# Low-pressure impactor cutoff: the assumption that particles are much smaller than the mean free path

At fixed jet speed and temperature, the cutoff diameter of a low-pressure impactor is proportional to gas pressure if the collected particles are much smaller than the mean free path of the gas. This page drops that one assumption, derives the first correction, and evaluates it for a model of tungsten particles in a nitrogen-purged CVD exhaust.

## Conventions and premises

- $d$ is the diameter of a compact sphere of density $\rho_p$. The cutoff $d_{50}$ is the diameter collected with probability one half.
- $W$ is the diameter of a round jet, $U$ the jet speed, and $p$ the absolute gas pressure, taken as uniform in the jet.
- $\eta$ is the gas viscosity, taken as independent of pressure at fixed temperature $T$.
- The mean free path $\lambda$ is defined by $\eta=\tfrac12\rho_g\bar c\lambda$, with gas density $\rho_g=mp/(k_BT)$, molecular mass $m$ and mean molecular speed $\bar c=\sqrt{8k_BT/(\pi m)}$.
- Particles enter the impaction region at speed $U$ and feel Stokes drag divided by the slip correction $C_c$.
- The Stokes number at the cutoff, $\mathrm{Stk}_{50}$, has the same value at all pressures compared.

Solving the definition of $\lambda$ gives

$$\lambda=\frac{\eta}{p}\sqrt{\frac{\pi k_BT}{2m}} .$$

At fixed temperature, $\lambda$ is therefore proportional to $1/p$.

## Where the assumption enters

A sphere has mass $\pi\rho_p d^3/6$ and drag $3\pi\eta d/C_c$ per unit relative speed. Their ratio is the relaxation time

$$\tau=\frac{\rho_p d^2C_c}{18\eta}.$$

The Stokes number compares the stopping distance $\tau U$ with the jet radius $W/2$:

$$\mathrm{Stk}=\frac{\tau U}{W/2}=\frac{\rho_p d^2UC_c}{9\eta W}.$$

Setting it to its cutoff value gives the balance

$$d_{50}^2\,C_c(d_{50})=\frac{9\eta W\,\mathrm{Stk}_{50}}{\rho_pU}. \tag{1}$$

The right-hand side does not depend on pressure. All the pressure dependence of the cutoff comes from $C_c$, so this is where the size assumption acts. Take the slip correction in the form

$$C_c=1+\frac{\lambda}{d}\left(a+b\,e^{-c\,d/\lambda}\right),$$

with assumed parameters $a=$ 2.51, $b=$ 0.8 and $c=$ 0.55. For $d/\lambda\to0$ the exponential tends to 1 and the term in $\lambda/d$ dominates:

$$C_c\to A\,\frac{\lambda}{d},\qquad A=a+b .$$

Here $A=$ 3.31. One power of $d$ cancels in (1), and the limiting cutoff, called $d_0$ from here on, is

$$d_0=\frac{9\eta W\,\mathrm{Stk}_{50}}{A\rho_p\lambda U}
=\frac{9W\,\mathrm{Stk}_{50}}{A\rho_pU}\sqrt{\frac{2m}{\pi k_BT}}\;p. \tag{2}$$

This is the linear law. The viscosity has cancelled, because $\lambda$ is itself proportional to $\eta$.

## The first correction

### Expand the slip correction one order further

For small $d/\lambda$, the exponential is $1-c\,d/\lambda+\dots$. Multiplied by $b\lambda/d$, its second term gives the constant $-bc$. This has the same order as the 1 that stands in front of the slip term, so the two must be kept together:

$$C_c=A\frac{\lambda}{d}+B+O(d/\lambda),\qquad B=1-bc .$$

With the assumed parameters, $B=$ 0.560. Keeping the 1 while replacing the exponential by 1 would put $B=1$. The first correction would then be too large by a factor $1/B=$ 1.79.

### Solve the balance

Measure both diameters in mean free paths: $x=d_{50}/\lambda$ and $x_0=d_0/\lambda$. Dividing (1) by $\lambda^2$ gives

$$F(x)\equiv x^2+x\left(a+b\,e^{-cx}\right)=A\,x_0. \tag{3}$$

To second order in $x$, this reads $Ax+Bx^2=Ax_0$. Replacing $x$ by $x_0$ in the small quadratic term gives $x=x_0-(B/A)x_0^2$, or

$$d_{50}=d_0\left(1-\kappa\frac{d_0}{\lambda}+\dots\right),\qquad \kappa=\frac{B}{A}=\frac{1-bc}{a+b}. \tag{4}$$

The coefficient is $\kappa=$ 0.169.

### Pressure dependence of the correction

Since $d_0\propto p$ and $1/\lambda\propto p$, the ratio $x_0$ grows as the square of the pressure:

$$x_0=\frac{18\,m\,W\,\mathrm{Stk}_{50}}{\pi A\rho_pU\eta k_BT}\;p^2. \tag{5}$$

The cutoff therefore has a term linear in $p$, followed by a negative term in $p^3$. There is no term in $p^2$. Halving the pressure divides the first relative correction by 4.

Viscosity, which dropped out of the linear law, appears in the correction. At the same pressure and temperature, a more viscous gas of equal molecular mass has a longer mean free path and so a smaller correction.

### The next term

Carrying the expansion of (3) to third order gives

$$\frac{d_{50}}{d_0}=1-\kappa x_0+\left(2\kappa^2-\frac{bc^2}{2A}\right)x_0^2+\dots$$

The coefficient of $x_0^2$ is 0.0207. It is positive, so the second correction takes back part of the first.

### The sign holds beyond the expansion

Equation (3) has one positive solution. Its left-hand side starts at zero, grows without bound, and has the slope

$$F'(x)=2x+a+b\,e^{-cx}(1-cx).$$

The smallest value of $e^{-u}(1-u)$ is $-e^{-2}$, reached at $u=2$. Since $a>b\,e^{-2}$ for the assumed parameters, the slope is positive for every $x\geq0$.

The inequality $1-e^{-cx}\le cx$ then gives $F(x)\ge Ax+Bx^2$. With $B>0$, equation (3) requires $x<x_0$. Within this slip model, the linear law overestimates the cutoff at every nonzero pressure.

## Size in the tungsten exhaust

The model consists of compact spheres standing for tungsten particles, with an assumed density of 19000 kg/m³. The gas stands for nitrogen, with molecular mass 28 amu and an assumed viscosity of 1.8 × 10⁻⁵ Pa s at 300 K. The jet has diameter 5 mm and speed 50 m/s, and the assumed cutoff Stokes number is 0.24. The results below belong to this model.

The column "first-order reduction" is $\kappa x_0$. The column "full reduction" is $1-d_{50}/d_0$, with $d_{50}$ from a numerical solution of (3).

| $p$ (Pa) | $\lambda$ (nm) | $d_0$ (nm) | $d_0/\lambda$ | First-order reduction (%) | Full reduction (%) | $d_{50}$ (nm) |
|---|---|---|---|---|---|---|
| 5000 | 1350 | 45.9 | 0.0341 | 0.577 | 0.574 | 45.6 |
| 10000 | 673 | 91.8 | 0.136 | 2.31 | 2.27 | 89.7 |
| 20000 | 337 | 184 | 0.545 | 9.23 | 8.49 | 168 |

At the highest pressure, $d_0$ is 0.545 mean free paths. The linear law nevertheless misses the model's cutoff by much less than that ratio, because the ratio enters multiplied by $\kappa$.

The cutoff diameter is plotted against gas pressure for the linear law (2), the first correction (4) and the full balance (3), with the jet held at 5 mm and 50 m/s, the temperature at 300 K, and the particle density, gas properties and cutoff Stokes number at the model's values. The three curves merge at low pressure. Toward higher pressure the linear law rises increasingly above the full solution, while the first-order formula falls below it.

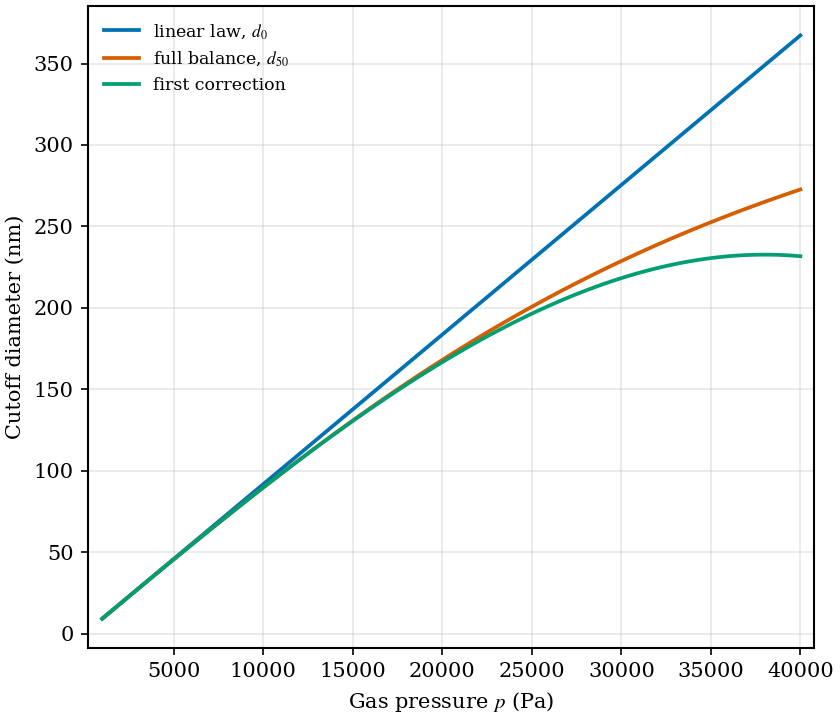

The assumed density affects the answer in a simple way. Both $d_0$ and $x_0$ are proportional to $1/\rho_p$. A porous particle with half the assumed density, treated as a sphere with the same drag law, has twice the $d_0$ and twice the first-order relative reduction.

## Choosing a pressure limit

Let $\varepsilon$ be the largest acceptable first-order reduction. Setting $\kappa x_0=\varepsilon$ in (5) gives

$$p_\varepsilon=\sqrt{\frac{\pi\varepsilon A^2\rho_pU\eta k_BT}{18Bm W\,\mathrm{Stk}_{50}}}.$$

For $\varepsilon=$ 5 %, the model gives $p_\varepsilon=$ 1.47 × 10⁴ Pa. The full balance at that pressure gives a reduction of 4.79 %.

The correction can also be lowered without changing the target $d_0$. By (2), halving $p$ and doubling $W$ at fixed $U$ leaves $d_0$ unchanged. The mean free path doubles, so $\kappa d_0/\lambda$ is halved. Applied to the last row of the table, this change lowers the first-order reduction from 9.23 % to 4.61 %.

## Carrying a calibration from one pressure to another

Suppose the cutoff is known at $p_1$ and needed at $p_2$, with the same jet, speed and temperature. Dividing (4) at the two pressures and keeping first order gives

$$d_{50}(p_2)\approx d_{50}(p_1)\,\frac{p_2}{p_1}\left[1-\kappa\bigl(x_0(p_2)-x_0(p_1)\bigr)\right].$$

Start from the model's cutoff at 5000 Pa and go to 20000 Pa:

- Linear scaling gives 183 nm, which is 8.65 % above the full solution.
- The corrected formula gives 167 nm.
- The full solution is 168 nm.

## Local pressure exponent

The exponent $s=d\ln d_{50}/d\ln p$ shows how far the cutoff is from linear scaling at a given pressure. In (3), the right-hand side is proportional to $p^2$, so $d\ln x/d\ln p=2F/(xF')$. Since $d_{50}=x\lambda$ and $\lambda\propto1/p$, subtracting 1 gives

$$s=\frac{2F}{xF'}-1=\frac{a+b\,e^{-cx}(1+cx)}{2x+a+b\,e^{-cx}(1-cx)}.$$

For small $x$, this becomes $s=1-2\kappa x+\dots$. The departure of the exponent from 1 is, to first order, twice the relative reduction of the cutoff, because that reduction grows as $p^2$. For large $x$, $s$ tends to zero: slip vanishes and the cutoff no longer depends on pressure.

In the model, $s=$ 0.955 at 10000 Pa and $s=$ 0.832 at 20000 Pa. A cutoff that is still close to the linear law can thus already respond to pressure with a visibly smaller exponent. Use (4) to correct the cutoff itself, and $s$ to convert a small relative pressure drift into a relative drift of the cutoff.